# Complex rotation: core parameters and a resonance from a rotated spectrum

## Model and conventions

Two valence electrons move outside a fixed, Be-like model core of assumed charge $Z$ = 2. We use atomic units, with energies in hartree, omit spin-dependent forces and work in $^1S$ symmetry with real angular functions. The Hamiltonian is $H=K+V$, with

$$K=T+\sum_{i=1}^{2}\sum_l\frac{\beta_l P_l^{(i)}}{r_i^2},\qquad V=-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac{1}{r_{12}}.$$

Here $T$ is the kinetic energy and $P_l^{(i)}$ projects electron $i$ on orbital angular momentum $l$. The core strengths $\beta_0$ and $\beta_1$ are unknown, and $\beta_l=0$ for $l\ge2$. We require $(l+\tfrac12)^2+2\beta_l>0$ and take the radial solution that starts with the larger power of $r$.

In the ion, which has one valence electron, the core term adds to the centrifugal term. Inserting the nodeless reduced radial function $r^{\nu}e^{-Zr/\nu}$ in the radial equation gives

$$\nu_l(\nu_l-1)=l(l+1)+2\beta_l,\qquad E_l=-\frac{Z^2}{2\nu_l^2},\qquad \nu_l>\tfrac12. \tag{1}$$

The model has no core orbitals, so we call the nodeless levels $E_0$ and $E_1$ the $2s$ and $2p$ thresholds. A $2p^2\,{}^1S$ state between them autoionises into the $2s\,\varepsilon s$ continuum. We write its pole as $E_r-i\Gamma/2$, with $\Gamma$ the full width.

## The rotated spectrum

Substitute $\mathbf r_i\to\mathbf r_ie^{i\theta}$ with $0<\theta<\pi/4$. Since $K$ is homogeneous of degree $-2$ in the coordinates and $V$ of degree $-1$,

$$H(\theta)=e^{-2i\theta}K+e^{-i\theta}V. \tag{2}$$

For Coulomb Hamiltonians the Balslev–Combes theorem gives the three statements below. We adopt them as a premise for our model, whose core term scales like $T$ and vanishes at large distance.

**Isolated eigenvalues stay fixed.** They are analytic in $\theta$, and an imaginary change of $\theta$ is a unitary dilation, which moves no eigenvalue. Bound states therefore keep their real energies.

**Each continuum turns by $-2\theta$ about its threshold.** A distant electron of momentum $p$ adds $e^{-2i\theta}p^2/2$ to a level $E_{\rm th}$ of the ion. The continuum is thus the ray

$$W=E_{\rm th}+xe^{-2i\theta},\qquad x\ge0. \tag{3}$$

**A resonance becomes an isolated eigenvalue once the rays have swept past it.** Seen from the nearest threshold below $E_r$, the pole lies below the real axis at an angle whose tangent is $\Gamma/[2(E_r-E_{\rm th})]$. It is exposed when

$$\tan2\theta>\frac{\Gamma}{2(E_r-E_{\rm th})}\equiv\tan2\theta_c. \tag{4}$$

## The complex virial theorem

The operator $H(\theta)$ is symmetric in the c-product $(\phi|\psi)=\int\phi\,\psi\,d^3r_1d^3r_2$, in which neither function is conjugated. For a vector with $(\psi|\psi)\neq0$ define, with the phases included,

$$k=\frac{(\psi|e^{-2i\theta}K|\psi)}{(\psi|\psi)},\qquad v=\frac{(\psi|e^{-i\theta}V|\psi)}{(\psi|\psi)}.$$

Let $W$ be a simple eigenvalue of $H(\theta)$, or of its matrix in a fixed real basis, and $\psi$ its eigenvector. Then $W=k+v$. Differentiate $(H-W)\psi=0$ with respect to $\theta$ and take the c-product with $\psi$. The term containing $d\psi/d\theta$ vanishes by the symmetry of $H$, which leaves

$$\frac{dW}{d\theta}=\frac{(\psi|\,dH/d\theta\,|\psi)}{(\psi|\psi)}=-i\,(2k+v). \tag{5}$$

Hence $dW/d\theta=0$ is equivalent to $2k+v=0$. Without the core term this reads $2\langle T\rangle+\langle V\rangle=0$ for the rotated operators; with it, the core term counts with the kinetic energy. An exposed resonance of the full operator does not move with $\theta$, so it obeys the theorem, and $W=-k=v/2$.

A trial vector need not obey it. Hold the vector fixed, change $\theta$ by a complex amount $\chi$ and put $z=e^{-i\chi}$. The c-product mean of $H$ becomes $z^2k+zv$, which is stationary at

$$z=-\frac{v}{2k},\qquad W_*=-\frac{v^2}{4k}. \tag{6}$$

The rescaled values $z^2k$ and $zv$ satisfy the virial theorem. We take $W_*$ as our estimate of the pole.

## The data

The readings below were made for this exercise and rounded to five decimals. They stand for a calculation at $\theta$ = 0.25 rad. Every real and imaginary part has an independent error of zero mean and standard deviation $\sigma$ = 0.00002 hartree.

| Reading | Real part | Imaginary part |
|---|---|---|
| $2s$ ray, first point | -0.62781 | -0.01918 |
| $2s$ ray, second point | -0.56641 | -0.05275 |
| $2p$ ray, first point | -0.49456 | -0.01438 |
| $2p$ ray, second point | -0.44193 | -0.04314 |
| $k$ of the $2p^2$ trial vector | 0.64170 | -0.01829 |
| $v$ of the $2p^2$ trial vector | -1.29676 | 0.01767 |

The problem is to find $\beta_0$, $\beta_1$, $E_r$ and $\Gamma$, and to decide whether the pole is exposed. The last two rows were made from a chosen pole without solving the two-electron equation, so $E_r$ and $\Gamma$ count as unknowns independent of the core strengths. We propagate errors to first order, with $\theta$ and $Z$ free of error, on the premises that the ray points obey (3) and that $W_*$ is the pole.

## Step 1: thresholds and core strengths

Eliminating $x$ from (3) projects each point back along its ray:

$$E_{\rm th}=\operatorname{Re}W+\operatorname{Im}W\,\cot2\theta. \tag{7}$$

One such intercept has variance $\sigma^2(1+\cot^22\theta)=\sigma^2/\sin^22\theta$, so a small angle amplifies the error. The mean of two has standard deviation

$$\sigma_{\rm th}=\frac{\sigma}{\sqrt2\,\sin2\theta}.$$

The $2s$ intercepts are -0.66292 and -0.66297 hartree, and the $2p$ intercepts are -0.52088 and -0.52090 hartree. Each pair agrees within the standard deviation of a difference, $2\sigma_{\rm th}$ = 0.00006 hartree, and we use the means.

Inverting (1) gives

$$\nu_l=\frac{Z}{\sqrt{-2E_l}},\qquad \beta_l=\frac{\nu_l(\nu_l-1)-l(l+1)}{2}.$$

Since $dE_l/d\nu_l=Z^2/\nu_l^3$ and $d\beta_l/d\nu_l=\nu_l-\tfrac12$,

$$\sigma_{\beta_l}=\frac{(2\nu_l-1)\,\nu_l^3}{2Z^2}\,\sigma_{\rm th}.$$

| Level | $E_l$ (hartree) | $\nu_l$ | $\beta_l$ (atomic units) |
|---|---|---|---|
| $2s$ | -0.66294 ± 0.00003 | 1.7369 | 0.63997 ± 0.00005 |
| $2p$ | -0.52089 ± 0.00003 | 1.9595 | -0.05995 ± 0.00008 |

The model core term repels $s$ electrons and attracts $p$ electrons.

## Step 2: position and width

The virial defect $|2k+v|$ is 0.0232 hartree, and (6) gives $z$ = 1.0100 + 0.0150 $i$. Differentiating $W_*$ with respect to $k$ and $v$ gives

$$\delta W_*=z^2\,\delta k+z\,\delta v.$$

The errors $\delta k$ and $\delta v$ each have equal, uncorrelated real and imaginary parts, and multiplication by a complex number preserves this property. The real and imaginary parts of $W_*$ are therefore uncorrelated, each with standard deviation

$$\sigma_W=\sigma\sqrt{|z|^4+|z|^2}.$$

With $E_r=\operatorname{Re}W_*$ and $\Gamma=-2\operatorname{Im}W_*$, the error of $E_r$ is $\sigma_W$ and that of $\Gamma$ is $2\sigma_W$. The model resonance has

- $E_r$ = -0.65498 ± 0.00003 hartree,
- $\Gamma$ = 0.00163 ± 0.00006 hartree, or 44.3 ± 1.6 meV.

The effect of skipping the rescaling follows from (6):

$$\frac v2=\frac{W_*}{z},\qquad k+v=W_*+k\,(1-z)^2.$$

The estimate $v/2$ departs from $W_*$ at first order in $z-1$ and gives a negative width, -0.01767 hartree. The estimate $k+v$ departs at second order and gives 0.00124 hartree, which is still more than five standard deviations below $\Gamma$.

## Step 3: is the pole exposed?

The position $E_r$ lies between the two thresholds, so (4) applies with $E_{\rm th}=E_0$. Put $\Delta=E_r-E_0$, which is 0.00796 hartree, and $y=\Gamma/2$. Then $\theta_c=\tfrac12\arctan(y/\Delta)$ and

$$\delta\theta_c=\frac{\Delta\,\delta y-y\,\delta\Delta}{2(\Delta^2+y^2)}.$$

The errors of $y$ and $\Delta$ are uncorrelated, with variances $\sigma_W^2$ and $\sigma_W^2+\sigma_{\rm th}^2$. Thus

$$\sigma_{\theta_c}=\frac{\sqrt{\Delta^2\sigma_W^2+y^2(\sigma_W^2+\sigma_{\rm th}^2)}}{2(\Delta^2+y^2)},$$

and $\theta_c$ = 0.0510 ± 0.0018 rad. The angle used, 0.25 rad, exceeds this, so the pole is exposed.

Compared with the $2s$ ray at the critical angle $\theta_c$ = 0.0510 rad, which passes through the pole, the ray at $\theta$ = 0.25 rad has turned much further into the lower half of the complex energy plane. The figure draws both from the threshold $E_0$, with the first $2s$ reading on the steeper one. The pole, 0.00796 hartree to the right of the threshold and 8.1 × 10⁻⁴ hartree below the real axis, lies inside the wedge that the continuum has swept.

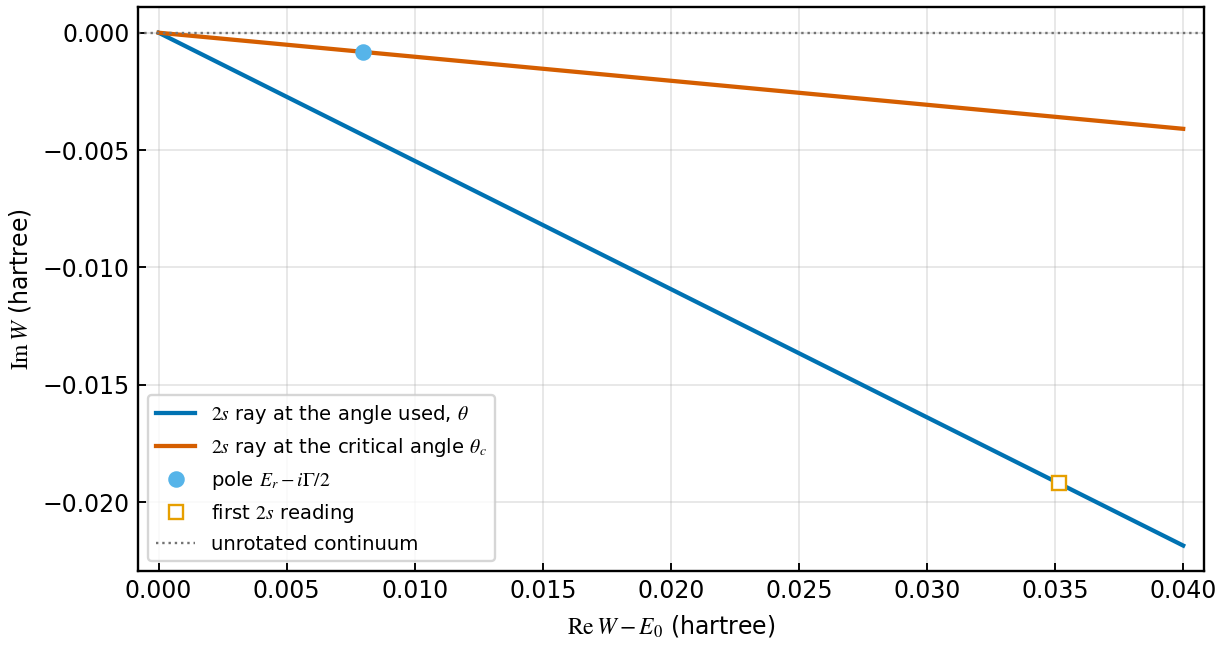

## Check against the generating values

The readings were made, with an imposed virial defect and added scatter, from the assumed values $\beta_0$ = 0.64, $\beta_1$ = −0.06, $E_r$ = −0.655 hartree and $\Gamma$ = 0.0016 hartree. Each of the four inferred parameters lies within one standard deviation of its generating value.